\section*{Stand-off height of a molten Sn--Bi joint between unequal pads}

\textbf{Question.} A molten Sn--Bi joint of volume $V$ connects a circular board pad of radius $a$ to a circular package pad of radius $b$. The pads are parallel and coaxial. The joint carries no load.

(a) State the two equilibrium conditions of the free surface. (b) Find its shape. (c) Relate $V$ to the stand-off height $h$. (d) Solve for $h$ in closed form. (e) Find the response of $h$ to a change in volume. (f) Evaluate the result for a model joint with $a=$ 130 $\mu$m, $b=$ 110 $\mu$m and a molten volume equal to that of a sphere of diameter $D=$ 300 $\mu$m.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The solder is a liquid at rest with uniform surface tension $\gamma>0$. Its weight and the weight of the package are set to zero.
\item The solder covers both pads completely, and its contact lines lie at the pad edges. It contains no voids.
\item The surface is axisymmetric. The height $z$ is measured upward from the board pad at $z=0$ to the package pad at $z=h$. The profile is a smooth, positive, single-valued function $r(z)$, so that $r(0)=a$ and $r(h)=b$.
\item The joint transmits no vertical force between board and package.
\end{enumerate}

A prime denotes $d/dz$. The pressure difference $\Delta p$ is the liquid pressure minus the ambient pressure. Since the liquid is weightless and at rest, $\Delta p$ has the same value throughout the joint. The height $h$ is that of the molten joint.

\subsection*{(a) Equilibrium conditions (4 marks)}

\textbf{Local balance.} Let $\psi$ be the angle between the meridian and the vertical, so that $\tan\psi=r'$ and $\cos\psi=(1+r'^2)^{-1/2}$. Count a curvature as positive when the surface bulges outward. The curvature around the axis is $\cos\psi/r$. The curvature along the meridian is $-d\psi/d\ell$, where $d\ell=(1+r'^2)^{1/2}dz$ is the element of arc length. Because $d\psi/dz=r''/(1+r'^2)$, the Young--Laplace law becomes
\begin{equation}
\frac{\Delta p}{\gamma}=\frac{1}{r(1+r'^2)^{1/2}}-\frac{r''}{(1+r'^2)^{3/2}} .
\label{eq:laplace}
\end{equation}

\textbf{Vertical balance.} Cut the joint by a horizontal plane at height $z$ and consider everything above the cut. Surface tension acts along the cut circle of length $2\pi r$ and pulls this part downward with the force $2\pi r\gamma\cos\psi$. The liquid pressure on the cut, less the ambient pressure on the rest of the boundary, pushes it upward with the force $\pi r^2\Delta p$. The net downward force is therefore
\begin{equation}
F=\frac{2\pi\gamma r}{(1+r'^2)^{1/2}}-\pi r^2\Delta p .
\label{eq:force}
\end{equation}
This force does not depend on the position of the cut. Differentiation gives
\begin{equation}
\frac{d}{dz}\frac{r}{(1+r'^2)^{1/2}}
=rr'\left[\frac{1}{r(1+r'^2)^{1/2}}-\frac{r''}{(1+r'^2)^{3/2}}\right]
=\frac{rr'\Delta p}{\gamma},
\label{eq:constant}
\end{equation}
where the last step uses (\ref{eq:laplace}). Hence $F'=2\pi rr'\Delta p-2\pi rr'\Delta p=0$.

With no load, $F=0$. Equation (\ref{eq:force}) then requires $\Delta p>0$, because its first term is positive. Define the length $R=2\gamma/\Delta p$. The condition $F=0$ becomes
\begin{equation}
(1+r'^2)^{1/2}=\frac{R}{r}.
\label{eq:zero}
\end{equation}

\subsection*{(b) Shape of the free surface (4 marks)}

Both conditions are needed. A cylinder of radius $R$ satisfies (\ref{eq:zero}), but (\ref{eq:laplace}) would give it $\Delta p=\gamma/R$, in contradiction to $\Delta p=2\gamma/R$.

Insert (\ref{eq:zero}) into (\ref{eq:laplace}). The left side is $2/R$ and the first term on the right is $1/R$, so
\begin{equation}
\frac{2}{R}=\frac{1}{R}-\frac{r^3r''}{R^3},
\qquad\mbox{hence}\qquad
rr''=-\frac{R^2}{r^2}.
\label{eq:second}
\end{equation}
Equation (\ref{eq:zero}) also gives $r'^2=R^2/r^2-1$. Therefore
\begin{equation}
(r^2)''=2r'^2+2rr''
=2\left(\frac{R^2}{r^2}-1\right)-\frac{2R^2}{r^2}=-2 .
\label{eq:uode}
\end{equation}
Two integrations, together with $r(0)=a$, yield
\begin{equation}
r^2(z)=a^2+kz-z^2 .
\label{eq:profile}
\end{equation}
The condition $r(h)=b$ fixes the constant:
\begin{equation}
k=\frac{b^2-a^2+h^2}{h}.
\label{eq:k}
\end{equation}
Completing the square in (\ref{eq:profile}) gives
\begin{equation}
r^2+(z-c)^2=a^2+c^2,\qquad c=\frac{k}{2}=\frac{h^2+b^2-a^2}{2h}.
\label{eq:sphere}
\end{equation}
The surface is thus part of a sphere with its centre on the axis at $z=c$. To identify its radius, use $rr'=c-z$ from (\ref{eq:sphere}). Equation (\ref{eq:zero}) squared reads $r^2+(rr')^2=R^2$, so
\begin{equation}
R^2=a^2+c^2 .
\label{eq:radius}
\end{equation}

Conversely, every $h>0$ gives an admissible profile. The right side of (\ref{eq:profile}) is a concave function of $z$ with the positive end values $a^2$ and $b^2$, so it is positive between the pads. A sphere of radius $R$ has both principal curvatures equal to $1/R$, which satisfies (\ref{eq:laplace}), and $r^2+(rr')^2=R^2$ satisfies (\ref{eq:zero}). The volume selects the value of $h$.

\subsection*{(c) Volume and height (3 marks)}

Summing the circular cross-sections gives
\begin{equation}
V=\pi\int_0^h(a^2+kz-z^2)\,dz
=\pi\left(a^2h+\frac{kh^2}{2}-\frac{h^3}{3}\right).
\label{eq:integral}
\end{equation}
From (\ref{eq:k}), $kh^2/2=h(b^2-a^2)/2+h^3/2$. Substitution leads to
\begin{equation}
V=\frac{\pi h}{6}\left(3a^2+3b^2+h^2\right).
\label{eq:volume}
\end{equation}
With $s=a^2+b^2$ this is the cubic equation
\begin{equation}
h^3+3sh=\frac{6}{\pi}\,V.
\label{eq:cubic}
\end{equation}
The left side has the derivative $3h^2+3s>0$. It rises from zero at $h=0$ without bound, so each $V>0$ determines one positive height.

\subsection*{(d) Closed-form height (4 marks)}

The addition theorems for hyperbolic functions give
\begin{eqnarray}
\sinh 3t&=&\sinh 2t\cosh t+\cosh 2t\sinh t\nonumber\\
&=&2\sinh t\,(1+\sinh^2t)+(1+2\sinh^2t)\sinh t\nonumber\\
&=&4\sinh^3t+3\sinh t .
\label{eq:triple}
\end{eqnarray}
To match this identity, put $h=\lambda\sinh t$ with $\lambda>0$. The left side of (\ref{eq:cubic}) becomes $\lambda^3\sinh^3t+3s\lambda\sinh t$. Its coefficients have the ratio $4:3$ when $\lambda^3/(3s\lambda)=4/3$, so $\lambda=2\sqrt{s}$. Since $\sinh t$ takes each positive value once for $t>0$, this substitution loses no positive height. It gives
\begin{equation}
h^3+3sh=2s^{3/2}\left(4\sinh^3t+3\sinh t\right)=2s^{3/2}\sinh 3t .
\label{eq:substituted}
\end{equation}
Equating this to the right side of (\ref{eq:cubic}) yields
\begin{equation}
\sinh 3t=\frac{3V}{\pi s^{3/2}} .
\label{eq:argument}
\end{equation}
Inverting the hyperbolic sine and returning to $h=2\sqrt{s}\sinh t$, we obtain
\begin{equation}
h=2\sqrt{s}\,\sinh\left[\frac{1}{3}\,\mathrm{arsinh}\left(\frac{3V}{\pi s^{3/2}}\right)\right],
\qquad s=a^2+b^2 .
\label{eq:result}
\end{equation}
The argument of the inverse function is positive, so this is the positive root found in part (c).

The surface tension has cancelled: it sets the pressure $\Delta p=2\gamma/R$, but not the height. The pad radii enter through $a^2+b^2$. Two unequal pads therefore give the same height as two equal pads of radius $\sqrt{(a^2+b^2)/2}$ at the same volume. Exchanging the two pads leaves $h$ unchanged.

\subsection*{(e) Response to solder volume (2 marks)}

At fixed pad radii, differentiation of (\ref{eq:cubic}) gives $(3h^2+3s)\,dh=(6/\pi)\,dV$, or
\begin{equation}
\frac{dh}{dV}=\frac{2}{\pi(h^2+s)} .
\label{eq:slope}
\end{equation}
Multiplication by $V/h=\pi(h^2+3s)/6$ gives the relative response
\begin{equation}
\eta=\frac{V}{h}\frac{dh}{dV}
=\frac{h^2+3s}{3(h^2+s)}
=\frac{1}{3}+\frac{2s}{3(h^2+s)} .
\label{eq:eta}
\end{equation}
Since $0<s/(h^2+s)<1$, the response satisfies $1/3<\eta<1$. A small relative change in volume therefore produces a smaller relative change in height.

The height follows the linear term of (\ref{eq:cubic}) at small volumes and approaches the cubic term at large ones, so that the slope $\eta$ on logarithmic axes falls from near unity towards one third. The curves show $h$ against $V$ for fixed pad radii $a=$ 130 $\mu$m and $b=$ 110 $\mu$m, together with the heights that each term alone would give. At the marked volume, that of the model joint in part (f), either term alone clearly overestimates the height.

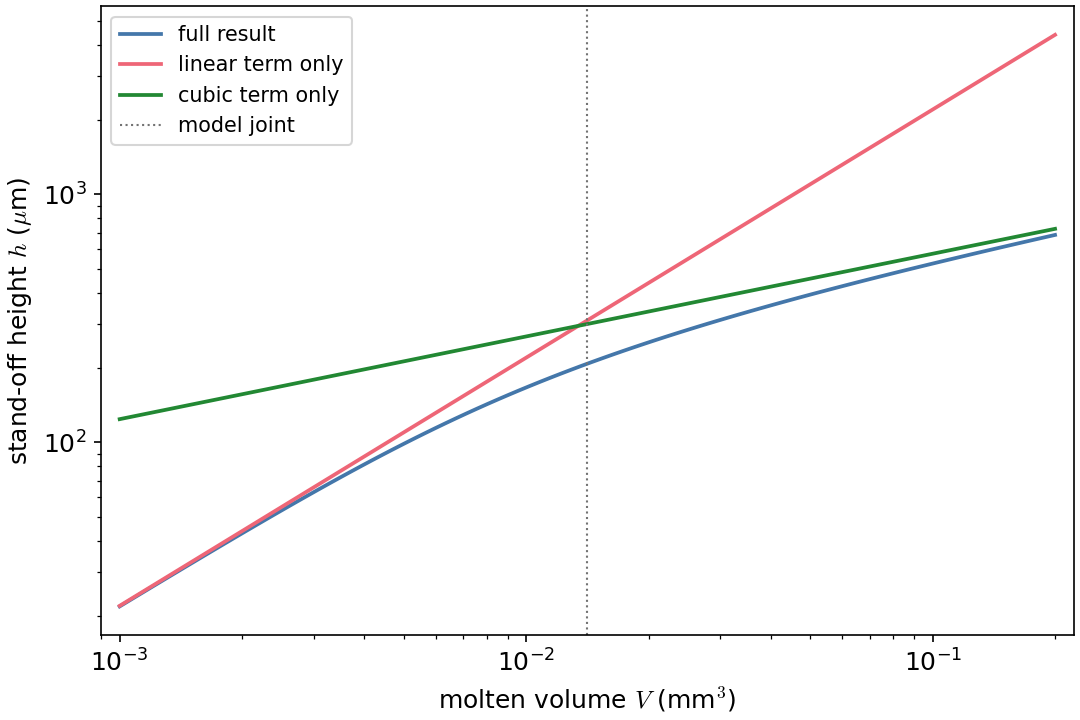

\subsection*{(f) Numerical illustration (3 marks)}

The dimensions are those specified for the model Sn--Bi joint: $a=$ 130 $\mu$m on the board, $b=$ 110 $\mu$m on the package and $D=$ 300 $\mu$m. The molten volume is $V=\pi D^3/6$, so the argument in (\ref{eq:result}) is
\begin{equation}
\frac{3V}{\pi s^{3/2}}=\frac{D^3}{2s^{3/2}}=2.734 .
\label{eq:numarg}
\end{equation}
With $\sqrt{s}=$ 170.3 $\mu$m, equation (\ref{eq:result}) gives
\begin{equation}
h=207.6\ \mu\mathrm{m}.
\label{eq:numheight}
\end{equation}

Equation (\ref{eq:sphere}) places the centre of the sphere at $c=$ 92.2 $\mu$m. This lies between the pads, so the widest cross-section is part of the joint. By (\ref{eq:radius}), the greatest diameter is $2R=$ 319 $\mu$m.

The relative response is $\eta=$ 0.602. To first order, an increase of one per cent in molten volume raises the package by $\eta h/100=$ 1.25 $\mu$m.